APFEL ESTIMATE OF THE LARGEST CAVITATION BUBBLE

1. Premises and conventions

A bubble of radius R(t) lies in a liquid driven by sound of frequency f, with ω = 2πf. Dots denote time derivatives, and V = (4π/3)R³ is the bubble volume. Pressures are absolute; a negative liquid pressure is called a tension. The quantity sought is the radius R_max at which the wall first comes to rest after one interval of tension.

(P1) Liquid. It is unbounded, incompressible and Newtonian, with density ρ, viscosity μ and surface tension σ. There is no body force. The bubble is a single sphere with a fixed centre, and its wall moves with the liquid.

(P2) Drive. Far from the bubble the pressure is uniform in space and equal to

p∞(t) = p₀ − P_A cos ωt,  P_A > p₀ > 0.  (1)

Here p₀ is the static pressure and P_A the peak amplitude of the sound. The tension is greatest at t = 0.

(P3) Inertial bubble. The pressure inside the bubble, the capillary pressure and the viscous stress are set to zero in the equation of motion. The far pressure then acts against the inertia of the liquid.

(P4) Constant mean tension. Around t = 0 the cosine is replaced by its parabola, 1 − (ωt)²/2. Over the interval in which this parabola gives a tension, the tension is replaced by its time average.

(P5) Coasting. From the end of that interval until the wall stops, the far pressure is held at the static value p₀.

(P6) Small nucleus. At the start of the tension interval the bubble is at rest with radius R₀. The estimate is the limit in which R₀ is small against the distance the wall travels in that interval.

Premises (P4) and (P5) replace the sinusoid by two steps of constant pressure. Sections 2 to 7 solve this two-step model. Section 8 treats the terms that (P3), (P4) and (P5) remove.

2. Equation of motion

Let u(r, t) be the radial velocity at distance r from the centre. By incompressibility the volume flux 4πr²u is the same through every sphere around the bubble. At the wall u = Ṙ, so

u = R²Ṙ/r².  (2)

This field has zero divergence and zero curl. Its vector Laplacian therefore vanishes, the viscous term drops out of the Navier–Stokes equation, and the radial component reads

ρ(∂u/∂t + u ∂u/∂r) = −∂p/∂r.

Integrate from r = R to infinity. From (2), ∂u/∂t = (R²R̈ + 2RṘ²)/r², whose integral is RR̈ + 2Ṙ². The second term is the r-derivative of u²/2, whose integral is −Ṙ²/2. The right side gives p_L − p∞, where p_L is the liquid pressure at the wall. Hence

ρ(RR̈ + (3/2)Ṙ²) = p_L − p∞.

The radial normal stress in the liquid is −p + 2μ ∂u/∂r, and (2) gives ∂u/∂r = −2Ṙ/R at the wall. Let p_B be the pressure inside the bubble. The balance of normal stress, with the Laplace pressure 2σ/R, is

p_L = p_B − 2σ/R − 4μṘ/R.

Substitution gives the Rayleigh–Plesset equation,

ρ(RR̈ + (3/2)Ṙ²) = p_B − p∞ − 2σ/R − 4μṘ/R.  (3)

Under (P3) it reduces to

ρ(RR̈ + (3/2)Ṙ²) = −p∞(t).  (4)

3. Energy form

The kinetic energy of the liquid follows from (2), by integration over r from R to infinity:

K = ∫ (ρu²/2) 4πr² dr = 2πρR⁴Ṙ² ∫ dr/r² = 2πρR³Ṙ².  (5)

Differentiate, and take out the factor dV/dt = 4πR²Ṙ:

dK/dt = 2πρ(3R²Ṙ³ + 2R³ṘR̈) = ρ(RR̈ + (3/2)Ṙ²) dV/dt.

With (4) this is

dK/dt = −p∞ dV/dt.  (6)

An expanding bubble thus feeds kinetic energy to the liquid while p∞ < 0 and drains it while p∞ > 0. Over any interval of constant p∞, (6) integrates to

K + p∞V = constant.  (7)

Each of the two pressure steps has its own constant. At the jump between them, (4) keeps R̈ finite. Therefore R and Ṙ are continuous there, and so are V and K.

4. Duration and mean of the tension

Write θ = ωt for the phase. By (1) the tension is −p∞ = P_A cos θ − p₀. With the parabola of (P4) it becomes

−p∞ = (P_A − p₀) − P_Aθ²/2 = (P_A − p₀)(1 − θ²/θ₀²),  (8)

where

θ₀ = √[2(P_A − p₀)/P_A].

The condition P_A > p₀ makes θ₀ real and positive. The tension (8) is positive for −θ₀ < θ < θ₀, an interval of duration

τ = 2θ₀/ω = (2/ω) √[2(P_A − p₀)/P_A].  (9)

For the time average put x = θ/θ₀. The mean of 1 − x² over −1 < x < 1 is 1 − 1/3 = 2/3. The mean tension is therefore

P_m = (2/3)(P_A − p₀).  (10)

The model drive is now fixed: p∞ = −P_m for a time τ, then p∞ = p₀.

5. First stage: growth under constant tension

At the start K = 0 and V = V₀ = (4π/3)R₀³. Equation (7) with p∞ = −P_m gives

K = P_m(V − V₀).  (11)

Insert (5) and divide by 2πρR³:

Ṙ² = U²(1 − R₀³/R³),  U = √[2P_m/(3ρ)].  (12)

By (4) the initial acceleration is P_m/(ρR₀) > 0, so the wall starts outward. By (12) its speed does not vanish at any R > R₀, so the positive root holds throughout the stage. The speed rises toward U as R/R₀ grows.

Let R₁ be the radius at the end of the stage, and define the length L = Uτ. Separate the variables in (12) and put y = R/R₀:

∫ dy/√(1 − y⁻³) = L/R₀,  y from 1 to R₁/R₀.  (13)

This fixes R₁ for any R₀. Two inequalities give its limit for a small nucleus.

Upper bound. From (12), Ṙ ≤ U. Integration over the time τ gives R₁ ≤ R₀ + L.

Lower bound. For R ≥ R₀ one has (R₀/R)³ ≤ (R₀/R)². Then (12) gives Ṙ ≥ U√(R² − R₀²)/R, which for R > R₀ is the same as

d√(R² − R₀²)/dt ≥ U.

Integration over the time τ gives R₁² − R₀² ≥ L². Together,

√(L² + R₀²) ≤ R₁ ≤ L + R₀.  (14)

Premise (P6) means R₀/L → 0. In this limit both bounds tend to L, so R₁ → L, and by (12) the final speed tends to U. The limiting motion is growth at constant speed: R = Ut′, with t′ the time since the tension began. It solves (4) directly, because R̈ = 0 and (3/2)ρU² = P_m.

Now insert (10) into the definition of U:

U = √[4(P_A − p₀)/(9ρ)] = (2/3) √[(P_A − p₀)/ρ].

Multiply by (9). The two square roots of P_A − p₀ combine, and

L = (4/(3ω)) (P_A − p₀) √[2/(ρP_A)].  (15)

6. Second stage: coasting against the static pressure

When the tension ends, the liquid is still moving outward. By (11) it carries the kinetic energy K₁ = P_m(V₁ − V₀), where V₁ = (4π/3)R₁³. Equation (7) with p∞ = p₀, and the continuity of K and V, give

K = K₁ − p₀(V − V₁).  (16)

The wall stops when K = 0, that is, when the work done against p₀ has used up K₁:

p₀(V_max − V₁) = P_m(V₁ − V₀).

At that instant (4) gives R̈ = −p₀/(ρR) < 0, so the turning point is a maximum of R. Define the pressure ratio

q = P_m/p₀ = 2(P_A − p₀)/(3p₀).

Divide the energy balance by (4π/3)p₀:

R_max³ = R₁³ + q(R₁³ − R₀³).  (17)

For R₀/L → 0, where R₁ → L, the radius R_max tends to

R_A = L(1 + q)^(1/3).  (18)

The approach to this limit can be bounded. Dropping R₀³ in (17) and using the upper bound in (14) gives

R_max³ ≤ (1 + q)R₁³ ≤ (1 + q)(L + R₀)³.

For the other side, R₀ ≤ R₁ and the lower bound in (14) give

R₁³ − R₀³ ≥ R₁(R₁² − R₀²) ≥ L³.

Since also R₁³ ≥ L³, (17) yields R_max³ ≥ (1 + q)L³. Taking cube roots,

R_A ≤ R_max ≤ R_A(1 + R₀/L).  (19)

Within the two-step model, a finite nucleus thus raises the maximum above R_A by a fraction of at most R₀/L.

Insert (15) and the value of q into (18). The result is the Apfel estimate:

R_max → R_A = (4/(3ω)) (P_A − p₀) √[2/(ρP_A)] · [1 + 2(P_A − p₀)/(3p₀)]^(1/3).  (20)

It holds under (P1) to (P6), with P_A > p₀. The factor before the last bracket is the radius reached under tension. The cube root is the further enlargement by coasting. The radius of the nucleus has dropped out.

Duration of coasting. In the small-nucleus limit (16) reads K = p₀(V_max − V), with V_max = (4π/3)R_A³. With (5),

Ṙ² = (2p₀/(3ρ)) (R_A³/R³ − 1).

At R = L the right side is 2p₀q/(3ρ) = U², which matches the first stage. Separate the variables and put (R/R_A)³ = cos²φ. Then the speed is √[2p₀/(3ρ)] tan φ, and

dR = −(2/3)R_A (cos φ)^(−1/3) sin φ dφ.

The stage starts at cos²φ = 1/(1 + q), that is at tan φ = √q, and ends at φ = 0. Its duration is

t_c = (2/3)R_A √[3ρ/(2p₀)] ∫ (cos φ)^(2/3) dφ,  φ from 0 to arctan √q.  (21)

The integrand is bounded, so the maximum is reached in a finite time. It falls at the phase θ₀ + ωt_c.

7. Scaling with frequency and amplitude

Put a = P_A/p₀ > 1. Then 1 + q = (2a + 1)/3, and (20) separates into a length and a function of a:

R_A = (1/ω) √(p₀/ρ) G(a),
G(a) = (4√2/3) (a − 1) a^(−1/2) [(2a + 1)/3]^(1/3).  (22)

At fixed P_A, p₀ and ρ, therefore, R_A ∝ 1/f. In the steps above, U and q contain no frequency, while the time τ under tension is proportional to 1/f. The product fR_A is constant, and the largest volume varies as 1/f³. By (21), t_c ∝ 1/f as well, so the phase of the maximum does not depend on f. At fixed pressures and frequency, R_A ∝ 1/√ρ.

The dependence on amplitude follows from the logarithmic derivative of (22):

d ln R_A/d ln P_A = a/(a − 1) − 1/2 + 2a/[3(2a + 1)].  (23)

The first term exceeds 1 and the last is positive, so R_A increases with P_A for every a > 1. As a → 1, G vanishes like (4√2/3)(a − 1). As a → ∞, the exponent (23) tends to 1 − 1/2 + 1/3 = 5/6.

The 1/f law can also be drawn from (4) with the full sinusoid (1), without (P4) and (P5). Put R = (1/ω)√(p₀/ρ) ξ(θ), and let primes on ξ denote derivatives with respect to θ. Each time derivative brings a factor ω, which cancels the 1/ω in one factor of R. After division by p₀,

ξξ″ + (3/2)ξ′² = a cos θ − 1.  (24)

The frequency is absent from (24). For a start from rest at the onset of tension, it enters through the initial value ξ = ωR₀√(ρ/p₀) and nowhere else. At fixed pressures, density and product fR₀, the whole curve ξ(θ) is thus fixed, and its first maximum corresponds to a radius proportional to 1/f.

8. The terms removed by the premises

(a) The parabola in (P4). Keep the cosine, but still average the tension. The tension then ends at the phase θ_c given by cos θ_c = p₀/P_A = 1 − θ₀²/2. Use 1 − cos θ = 2 sin²(θ/2), and average P_A cos θ − p₀ over −θ_c < θ < θ_c:

θ_c = 2 arcsin(θ₀/2),  P_c = P_A (sin θ_c)/θ_c − p₀.  (25)

Sections 5 and 6 used no property of the tension other than its constant value and its duration. They apply again with P_c for P_m and 2θ_c/ω for τ, and give

R_c = (2θ_c/ω) √[2P_c/(3ρ)] (1 + P_c/p₀)^(1/3).  (26)

For small θ₀, the series of the arcsine gives θ_c = θ₀(1 + θ₀²/24 + …). Writing p₀ = P_A cos θ_c in (25) gives P_c = P_A(θ_c²/3 − θ_c⁴/30 + …). Since P_m = P_Aθ₀²/3,

P_c/P_m = 1 + θ₀²/12 − θ₀²/10 + … = 1 − θ₀²/60 + ….

Hence R_c/R_A → 1 as P_A → p₀. At any other amplitude the ratio follows from (20) and (26).

(b) The coasting pressure in (P5). Keep the first stage in its small-nucleus limit, so that K₁ = P_mV₁. Let the far pressure afterwards be any function of time that does not exceed p₀ + P_A; the sinusoid (1) is such a function. While the bubble expands, (6) gives dK/dt ≥ −(p₀ + P_A) dV/dt, and so

K ≥ P_mV₁ − (p₀ + P_A)(V − V₁).

The wall cannot stop while the right side is positive. It therefore reaches at least the radius

R_low = L [1 + P_m/(p₀ + P_A)]^(1/3).  (27)

Comparison with (18) shows that L < R_low < R_A.

(c) The bubble pressure in (P3). A constant p_B, such as a fixed vapour pressure, enters (3) through the difference p_B − p∞. For p_B < p₀ it is included by writing p₀ − p_B for p₀ in every formula above.

(d) Surface tension and viscosity in (P3). Multiply (3), with p_B = 0, by dV/dt = 4πR²Ṙ:

dK/dt = −p∞ dV/dt − d(4πσR²)/dt − 16πμRṘ².

Evaluate the last two terms along the limiting path R = Ut′ of the first stage. The surface energy created is 4πσL². The viscous loss is the integral of 16πμU³t′ over the time τ, which is 8πμU³τ² = 8πμUL². Divide each by the work of the tension, (4π/3)P_mL³:

ε_σ = 3σ/(P_mL),  ε_μ = 6μU/(P_mL).  (28)

These ratios measure the two omitted terms on the model path, as fractions of the work retained. Since L ∝ 1/f and U does not depend on f, both grow in proportion to f at fixed pressures.

With σ retained and p_B = 0, (3) gives ρR₀R̈ = P_m − 2σ/R₀ at the start. The empty nucleus then begins to grow under the mean tension if

R₀ > 2σ/P_m.  (29)

The limit R₀/L → 0 of (P6) is accordingly taken after σ has been set to zero by (P3).

9. Numerical illustration: isopropanol at 750 kHz and 3 bar

Take f = 750 kHz, a peak amplitude P_A = 3 bar and a static pressure p₀ = 1 bar. The isopropanol bath is represented by a model liquid with an assumed density ρ = 800 kg/m³. For (28) and (29) it has an assumed surface tension σ = 0.02 N/m and an assumed viscosity μ = 0.002 Pa s. For (13) and (17) the nucleus has an assumed radius R₀ = 0.5 µm. The bubble pressure is zero, as in (P3). All results below are those of this model.

Tension interval. The angular frequency is ω = 4.71 × 10⁶ s⁻¹ and the period is 1330 ns. The half-width in phase is θ₀ = 1.15 rad. By (9) the tension lasts τ = 490 ns, and by (10) its mean is P_m = 1.33 bar.

Growth. By (12) the limiting wall speed is U = 10.5 m/s. By (15) the radius at the end of the tension is L = 5.17 µm. The liquid then carries the kinetic energy K₁ = 7.70 × 10⁻¹¹ J.

Coasting. With q = 1.33, the enlargement factor is (1 + q)^(1/3) = 1.33. Equation (20) gives

R_A = 6.85 µm.

By (21) the coasting takes t_c = 394 ns, which puts the maximum at the phase 3.01 rad.

Finite nucleus. Here R₀/L = 0.097. Solving (13) gives R₁ = 5.38 µm, and (17) gives R_max = 7.14 µm. This lies between the bounds (19), which are 6.85 µm and 7.51 µm.

Shape of the drive. With the cosine kept, (25) gives θ_c = 1.23 rad and P_c = 1.30 bar. Then (26) gives R_c = 7.17 µm, which is 4.6 % above R_A. At the phase of the model maximum, the sinusoid (1) has the value 3.97 bar, where (P5) uses 1 bar. For any coasting pressure up to p₀ + P_A = 4 bar, (27) gives a radius of at least 5.69 µm.

The radii R_A, R_c, R_low and L all rise from zero at P_A = p₀ and keep their order as the amplitude grows, as the figure shows for f = 750 kHz, p₀ = 1 bar and ρ = 800 kg/m³ in the small-nucleus limit. Keeping the cosine puts R_c only slightly above R_A. The coasting pressure matters more at large amplitude: the gap between L and R_A, which is the growth by coasting, widens steadily, while R_low, for coasting against p₀ + P_A, stays much closer to L.

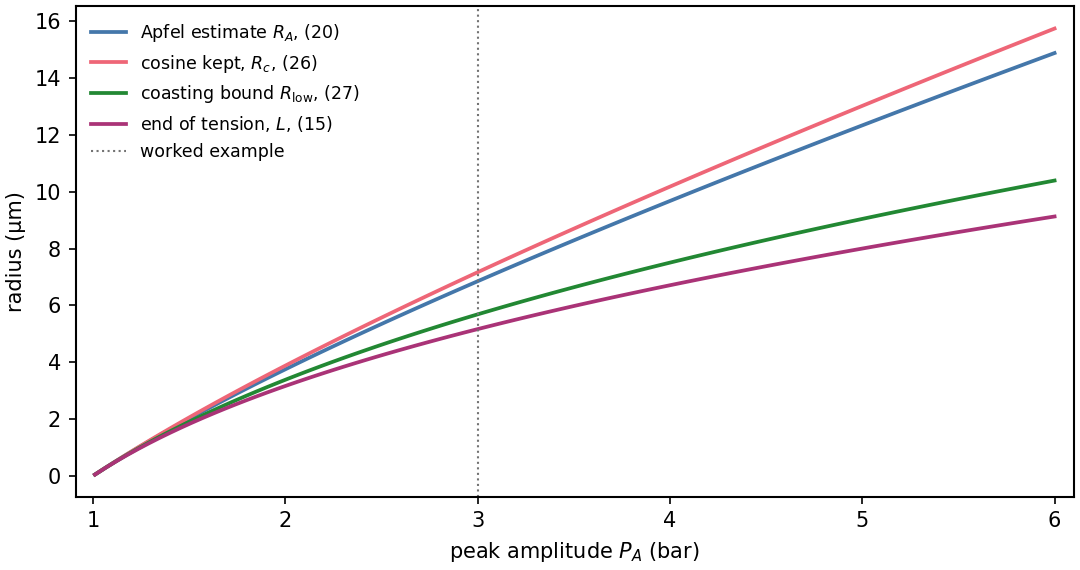

Omitted wall stresses. Equation (28) gives ε_σ = 0.087 and ε_μ = 0.18, so on the model path the viscous loss is the larger of the two. The limit in (29) is 0.300 µm, and the assumed nucleus lies above it.

Scaling. At this amplitude the exponent (23) is 1.29. At these pressures and this density, (22) gives the constant product fR_A = 5.14 m/s, which at 750 kHz corresponds to a largest bubble of radius 6.85 µm and diameter 13.7 µm.